KELVIN WIDTH OF A WATER-FILLED GAP BETWEEN HYDROPHILIC WAFERS

At relative humidity RH < 1, capillary water fills the gap between two hydrophilic wafers wherever the gap width w is below

d = 2γv cos θ / (kT ln(1/RH)).

Here γ is the surface tension between liquid and gas, v the volume per water molecule in the liquid, θ the contact angle measured through the liquid, k the Boltzmann constant and T the absolute temperature. The premises are thermal equilibrium, an ideal vapour, an incompressible pure liquid, locally parallel walls and no adsorbed films.

THE PROBLEM

Two plasma-activated silicon wafers enclose a gap that widens slowly from a bonded edge. At each humidity the water front comes to equilibrium, and a gauge reads the gap width at the front. The gauge has an unknown constant offset b, so that it reads h = w + b. The temperature is 298 K in all runs. The following readings are made up for this exercise and rounded to two decimals.

RH = 0.50: h = 2.15 nm
RH = 0.60: h = 2.62 nm
RH = 0.70: h = 3.58 nm
RH = 0.75: h = 4.21 nm
RH = 0.80: h = 5.33 nm

Each gap reading carries an independent random error of zero mean and standard deviation σh = 0.04 nm. The hygrometer carries one calibration error δ, the same in all five runs, with zero mean and standard deviation σr = 0.005 in RH. The temperature has a standard error σT = 1 K. The errors of gauge, hygrometer and thermometer are independent of each other.

Find the offset b, the product γ cos θ and the water-filled width at 80 percent humidity, each with its standard error. The molecular volume is an assumed v = 0.03 nm³, and the near-zero contact angle is represented by the assumed bound θ ≤ 10°.

COMMENTS ON THE FORMULA

1. On "RH": which saturated state is the reference?

Let pg be the total gas pressure and ps the partial pressure of vapour in equilibrium with flat water under that same pressure pg. Define RH as the actual partial pressure divided by ps. Relative to this saturated state, the chemical potential of the ideal vapour is lower by

∫ kT dp/p, from RH·ps to ps, = kT ln(1/RH).

Water in the gap has pressure pl. Since the liquid is incompressible, its chemical potential is lower than that of the flat water by v(pg − pl). Equality of the two reductions gives the suction

Π = pg − pl = (kT/v) ln(1/RH).

With this definition of RH, no separate term in pg remains. If ps is instead taken for pure water under its own vapour alone, the same steps give Π = (kT/v) ln(1/RH) + pg − ps.

2. On the factor 2: one curvature, two walls.

The front is straight along the gap on the scale of w, so the meniscus is part of a cylinder of radius ρ and has one nonzero principal curvature, 1/ρ. Its arc meets both walls at angle θ. Projecting the arc onto the direction across the gap gives w = 2ρ cos θ. Laplace's law then gives

pg − pl = γ/ρ = 2γ cos θ / w.

Setting this equal to Π gives w = d. The factor 2 comes from the two walls.

In a circular pore of diameter D, the meniscus is a spherical cap with two curvatures 1/ρ and D = 2ρ cos θ. The pressure drop is 4γ cos θ / D, so the limiting pore diameter is 2d. A formula for pores therefore cannot be used for a wafer gap by renaming the diameter.

3. On "fills wherever": why below d and not above?

A meniscus in balance gives the width d, but the side on which water is stable follows from the grand potential. Per unit wafer area, a gas-filled gap has −pg·w + 2γSV and a water-filled gap has −pl·w + 2γSL, where γSV and γSL are the solid–gas and solid–liquid interfacial energies. Young's law, γSV − γSL = γ cos θ, gives the difference, filled minus empty:

ΔΩ/A = Πw − 2γ cos θ.

It is negative for w < d and positive for w > d. Filling gains wall energy independent of w and costs suction work proportional to w.

4. On the front as a measuring point.

Let the gap width be w = as, with s the distance from the bonded edge and a > 0 a small slope. Per unit length along the edge, filling up to s changes the grand potential by

E(s) = Πas²/2 − 2γ cos θ · s.

The derivative vanishes at as = 2γ cos θ/Π = d, and the second derivative Πa is positive. The equilibrium front therefore sits at a minimum of E, where the local gap width equals d. This permits the substitution w = d in the gauge readings.

5. On the sign of the liquid pressure.

At 80 percent humidity the suction is Π = 30.6 MPa. With the gas at 100 kPa, the absolute liquid pressure is −30.5 MPa. It is negative, so the water is stretched. Neither γ nor θ enters this pressure; both enter the width over which it acts.

COMMENTS ON THE INVERSION

6. On what the widths can reveal.

Put x = 1/ln(1/RH) and λ = 2γv cos θ/(kT). The result becomes d = λx, and the gauge reads

h = b + λx.

Its slope is the length λ and its intercept is b. The values of γ, v and cos θ enter through their product, so no set of widths at one temperature can separate them.

One humidity is not enough either. For any chosen λ, the reading at RH = 0.80 is reproduced by b = h − λx. Setting b = 0 there would give λ = 1.19 nm, which is 13.3 percent above the value found next.

7. On the fit.

Minimising Σ(hᵢ − b − λxᵢ)² with respect to b and λ gives

λ̂ = Σcᵢhᵢ, b̂ = h̄ − λ̂x̄,
cᵢ = (xᵢ − x̄)/Q, Q = Σ(xᵢ − x̄)².

Bars denote means over the n = 5 runs and hats denote estimates. The data give x̄ = 2.83, Q = 5.83 and

λ̂ = 1.05 nm, b̂ = 0.606 nm.

The sum of squared residuals divided by σh² is 3.69. Its expectation is n − 2 = 3 for a correct straight line with independent gap errors and correct humidities. A line forced through b = 0 gives 149, against an expectation of 4 under the corresponding premises. The data thus favour the line with an offset.

The gauge reading h is plotted against x for the five runs at 298 K, with the fitted line and the best line through the origin. The line with an offset follows the readings and meets the vertical axis at b̂ = 0.606 nm. The line through the origin runs below the three smallest readings and above the two largest.

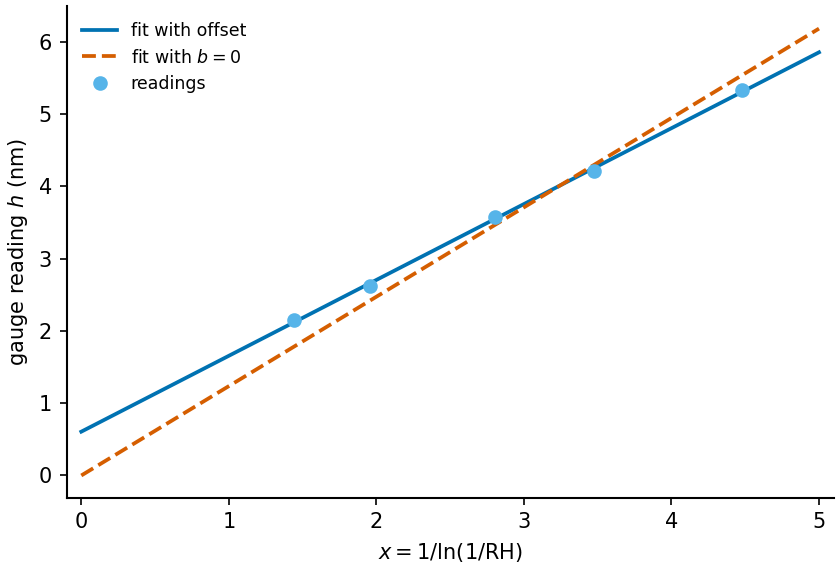

The fit does not identify the origin of b. Two constant contributions to the reading would appear as their sum.

8. On gap errors.

The weights obey Σcᵢ = 0 and Σcᵢxᵢ = 1. Independent gap errors εᵢ therefore shift the slope by Σcᵢεᵢ and the intercept by Σ(1/n − x̄cᵢ)εᵢ. With Σcᵢ² = 1/Q, their variances are

slope: σh²/Q,
intercept: σh²(1/n + x̄²/Q).

The standard errors from this source are 0.017 nm for λ̂ and 0.050 nm for b̂. A wider spread of x lowers the first at fixed n and σh.

9. On the shared humidity error.

Let the recorded humidity be the true one plus δ. Differentiating x gives

g = dx/dRH = x²/RH.

To first order in δ, the recorded xᵢ is too large by gᵢδ. In terms of recorded values, the readings are therefore

hᵢ = b + λxᵢ − λgᵢδ + εᵢ.

Applying the weights gives

λ̂ − λ = Σcᵢεᵢ − λKδ, K = Σcᵢgᵢ,
b̂ − b = Σ(1/n − x̄cᵢ)εᵢ − λ(ḡ − x̄K)δ.

Here K = 6.87. A hygrometer that reads too high makes λ̂ too small. Since ḡ − x̄K = −6.87 is negative, the same error makes b̂ too large.

One standard deviation of δ shifts λ̂ by 0.036 nm in magnitude, more than the standard error from the gap readings. Repeating all five runs with the same hygrometer reduces the gap contribution and leaves this one unchanged.

The independent contributions add in quadrature:

σλ² = σh²/Q + (λKσr)²,
σb² = σh²(1/n + x̄²/Q) + λ²(ḡ − x̄K)²σr².

With λ̂ in place of λ,

λ = 1.05 ± 0.040 nm,
b = 0.606 ± 0.062 nm.

10. On the surface tension.

Inverting the definition of λ gives

γ cos θ = λkT/(2v) = 0.0720 N/m.

For fixed v, the relative changes obey d(γ cos θ)/(γ cos θ) = dλ/λ + dT/T. The standard error is therefore

σ(γ cos θ) = γ cos θ · √[(σλ/λ)² + (σT/T)²] = 0.0027 N/m.

The assumed v is not included in this error. Raising v by a small fraction lowers the inferred γ cos θ by the same fraction to first order.

For 0 ≤ θ ≤ 10°, γ lies between γ cos θ and (γ cos θ)/cos 10°. At the central estimate this is the interval from 0.0720 to 0.0731 N/m. Its width is smaller than the standard error just found. The reason is the expansion cos θ = 1 − θ²/2 + …, with θ in radians: near zero, the contact angle enters in second order.

11. On "the width at 80 percent": true or recorded humidity?

The estimate is d̂ = λ̂x₅ = 4.70 nm, where the index 5 marks the last run. Its error depends on which gap is meant.

If the true humidity is 80 percent, x₅ has no error and σd = x₅σλ. The result is

d = 4.70 ± 0.18 nm.

If the gap of run 5 is meant, its true humidity is the recorded value minus δ, and its width is λ(x₅ − g₅δ). Subtracting this from d̂ gives

d̂ − d = x₅Σcᵢεᵢ + λ(g₅ − x₅K)δ.

The two effects of δ have opposite signs and partly cancel. The variance is

σd² = x₅²σh²/Q + λ²(g₅ − x₅K)²σr²,

and the result is

d = 4.70 ± 0.080 nm.

The same readings thus determine the width in the run more closely than the width at a prescribed true humidity.

12. The answer in one place.

The gauge offset is 0.606 ± 0.062 nm. The product γ cos θ is 0.0720 ± 0.0027 N/m for the assumed molecular volume. At a true humidity of 80 percent, water fills the gap wherever its width is below 4.70 ± 0.18 nm. These are parameters of the model inferred from the made-up readings.